AMORPHISATION OF SILICON BY ANTIMONY: RESPONSE OF THE CRITICAL DOSE
Solution key

PROBLEM

Sb ions enter crystalline Si at a wafer temperature between 200 K and 450 K. The tracks run along the surface normal. Each ion leaves a cylindrical damage zone, which loses a rim by out-diffusion of defects before the remaining core is frozen in as amorphous material.

The model has these assumed parameters:

Nuclear stopping at the depth considered: S_n = 2000 eV/nm (assumed).
Energy density that defines the initial zone: w = 600 eV/nm³ (assumed).
Rim thickness in the limit of high temperature: δ∞ = 2.3 nm (assumed).
Activation energy of defect diffusion: U = 0.06 eV (assumed).

The reference temperature is 300 K. One condition is changed at a time, and all others keep their reference values unless a part says otherwise. Predict the sign of the response and a bound on its size, then calculate it.

(a) The wafer is heated to 350 K.
(b) The wafer is cooled to 200 K.
(c) The ion energy is changed so that S_n falls to an assumed 1500 eV/nm.
(d) The change of part (c) is made at 400 K.
(e) The activation energy is an assumed 0.07 eV.
(f) The dose offered is raised from 5 × 10¹⁴ cm⁻² to 10¹⁵ cm⁻². Here the response is the highest temperature at which the dose amorphises.

All numerical results belong to this model with its assumed parameters.

THE RESULT TO BE USED

S_n is counted as a positive energy loss per unit path. Spread at density w, it fills a cross-section S_n/w, so the initial radius is

R₀ = √(S_n/(πw)).

Defects diffuse for a fixed time τ with D = D₀ exp(−U/(kT)). The rim thickness is taken as δ = 2√(Dτ), hence

δ = δ∞ exp(−U/(2kT)), with δ∞ = 2√(D₀τ).

The square root halves the activation energy in the exponent. The lost fraction of the radius is

x = δ/R₀ = K S_n^(−1/2) exp(−U/(2kT)), with K = δ∞ √(πw).

By convention, the critical dose Φ_c is reached when the summed core areas equal the target area, with overlaps counted as often as they occur: Φ_c π(R₀ − δ)² = 1. Therefore

Φ_c = Φ₀ (1 − x)^(−2), with Φ₀ = 1/(πR₀²) = w/S_n.

This holds for x < 1. For x ≥ 1 no core survives, and no dose amorphises the target. The border x = 1 lies at the limiting temperature

T∞ = U / (2k ln(K/√S_n)), for K > √S_n.

If K ≤ √S_n, the rim is thinner than the radius at every finite temperature, and there is no such limit.

Reference values:

R₀ = 1.03 nm
K/√S_n = 2.23
Φ₀ = 3.00 × 10¹³ cm⁻²
x = 0.700
Φ_c = 3.33 × 10¹⁴ cm⁻²
T∞ = 433 K

The limiting temperature lies inside the temperature interval of the problem.

SENSITIVITIES

The logarithmic derivatives of Φ_c give the sign and the initial size of each response. With K held fixed,

g = ∂ln Φ_c/∂ln T = [x/(1 − x)] U/(kT)
∂ln Φ_c/∂ln S_n = −1/(1 − x)
∂ln Φ_c/∂ln U = −g.

The second one has two parts. The prefactor Φ₀ ∝ 1/S_n gives −1, and the lost fraction x ∝ S_n^(−1/2) gives −x/(1 − x).

At the reference point g = 5.41 and 1/(1 − x) = 3.33.

To turn these slopes into bounds for finite changes, their trend is needed. Put y = U/(2kT). Then

∂ln g/∂ln T = y/(1 − x) − 1.

Since K/√S_n > 1, x > exp(−y) ≥ 1 − y, so y > 1 − x. The derivative is positive, and g increases with temperature up to T∞. Likewise 1/(1 − x) increases when S_n decreases, because x then increases.

(a) HEATING FROM 300 K TO 350 K

Reasoning. Heating thickens the rim and leaves Φ₀ unchanged. The core shrinks, so Φ_c rises. Because g grows on the way, the rise is larger than the starting slope predicts:

Φ_c(new)/Φ_c(old) > (T_new/T_old)^g = 2.30.

Calculation. The lost fraction becomes x = 0.826, and

Φ_c = 9.89 × 10¹⁴ cm⁻².

The critical dose is multiplied by 2.97, in agreement with the bound.

(b) COOLING FROM 300 K TO 200 K

Reasoning. Cooling thins the rim, so Φ_c falls. It cannot fall below Φ₀, the value for a zone that loses no rim. Because g decreases on the way, the starting slope overstates the fall:

Φ_c(new)/Φ_c(old) > (T_new/T_old)^g = 0.112.

Calculation. Now x = 0.392, and

Φ_c = 8.11 × 10¹³ cm⁻².

The critical dose is multiplied by 0.244. Further cooling towards T = 0 could divide it by at most 2.70, since Φ_c then tends to Φ₀.

(c) LOWER NUCLEAR STOPPING AT 300 K

Reasoning. Less energy per unit path makes a narrower zone. More zones are needed even without diffusion, and a rim of unchanged thickness takes a larger fraction of each radius. Both effects raise Φ_c. The starting slope gives a lower bound:

Φ_c(new)/Φ_c(old) > (S_old/S_new)^(1/(1 − x)) = 2.61.

Calculation. The lost fraction becomes x = 0.808. The two effects are

Factor from Φ₀: 1.33
Factor from the bracket: 2.44

Their product is 3.26, and the new critical dose is

Φ_c = 1.08 × 10¹⁵ cm⁻².

The limiting temperature moves as well. From its formula,

1/T∞(new) − 1/T∞(old) = (k/U) ln(S_old/S_new).

The right side is positive, so T∞ falls, from 433 K to 368 K.

(d) THE SAME CHANGE AT 400 K

Reasoning. This temperature lies below the old T∞ and above the new one. The change therefore takes the target from a finite critical dose to none at all.

Calculation. Before the change, x = 0.935 and

Φ_c = 7.13 × 10¹⁵ cm⁻².

After it, x = 1.08, which exceeds 1: the rim is thicker than the initial radius. The bracket must not be squared here to obtain a dose, because the negative core radius it contains has no meaning.

The condition x < 1 can also be solved for the stopping:

S_n > S_min = K² exp(−U/(kT)).

At 400 K, S_min = 1750 eV/nm. The old stopping lies above this threshold and the new one below it.

(e) HIGHER ACTIVATION ENERGY AT 300 K

Reasoning. With K fixed, a higher U slows the defects, thins the rim and lowers Φ_c. U and T enter the result through U/T alone. Raising U by a factor f therefore has the same effect on Φ_c as dividing T by f. This is a cooling in disguise, and the bound of part (b) applies with the equivalent temperature:

Φ_c(new)/Φ_c(old) > (U_old/U_new)^g = 0.435.

Calculation. The equivalent temperature at the old U is 257 K. The lost fraction is x = 0.577, and

Φ_c = 1.67 × 10¹⁴ cm⁻².

The critical dose is multiplied by 0.503. Since T∞ is proportional to U at fixed K and S_n, it rises to 506 K.

(f) HIGHER DOSE OFFERED

Reasoning. A dose Φ amorphises the target when Φ ≥ Φ_c(T). Since Φ_c rises with T, a larger dose succeeds up to a higher temperature T_m, which stays below T∞ for every finite dose. The slope of ln T_m against ln Φ is 1/g, and it decreases as T_m rises. The starting slope therefore gives an upper bound:

T_m(new) < T_m(old) (Φ_new/Φ_old)^(1/g), with g taken at T_m(old).

Calculation. For Φ > Φ₀, setting Φ_c(T_m) = Φ gives x = 1 − √(Φ₀/Φ), and thus

T_m = U / (2k ln{K / [√S_n (1 − √(Φ₀/Φ))]}).

At the lower dose T_m = 321 K, where g = 6.68. The upper bound for the new value is 356 K. At the higher dose the formula gives

T_m = 350 K.

The gain is 29.3 K. For Φ → ∞ the square root vanishes and T_m tends to T∞.

Each curve of T_m against the dose offered flattens as the dose grows. The reference curve has S_n = 2000 eV/nm and U = 0.06 eV; each of the others changes only the quantity named, with w and δ∞ held fixed. The horizontal lines mark T∞ for the reference and for the lower stopping, while the limit for the higher activation energy, 506 K, is not drawn.

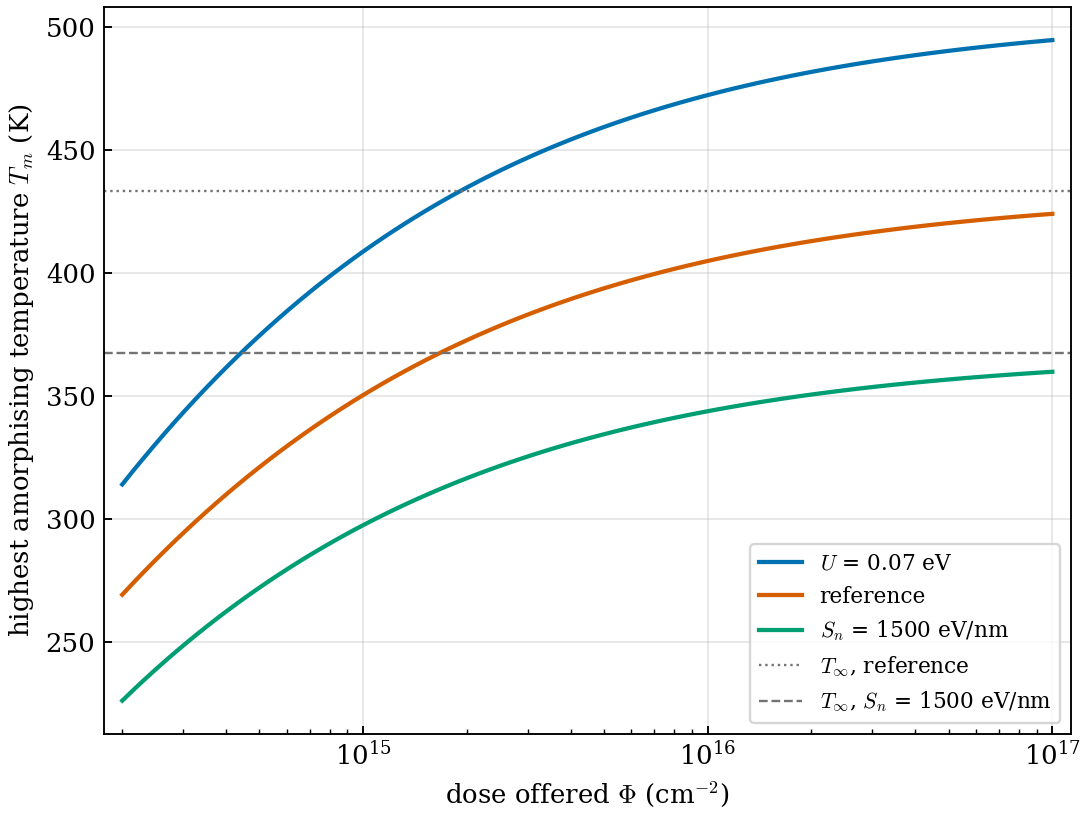

SUMMARY OF RESPONSES

(a) Heating: Φ_c rises, factor 2.97.
(b) Cooling: Φ_c falls, factor 0.244.
(c) Lower stopping: Φ_c rises, factor 3.26; T∞ falls by 65.8 K.
(d) Lower stopping at 400 K: amorphisation is lost at every dose.
(e) Higher activation energy: Φ_c falls, factor 0.503; T∞ rises by 72.2 K.
(f) Higher dose: the highest amorphising temperature rises by 29.3 K.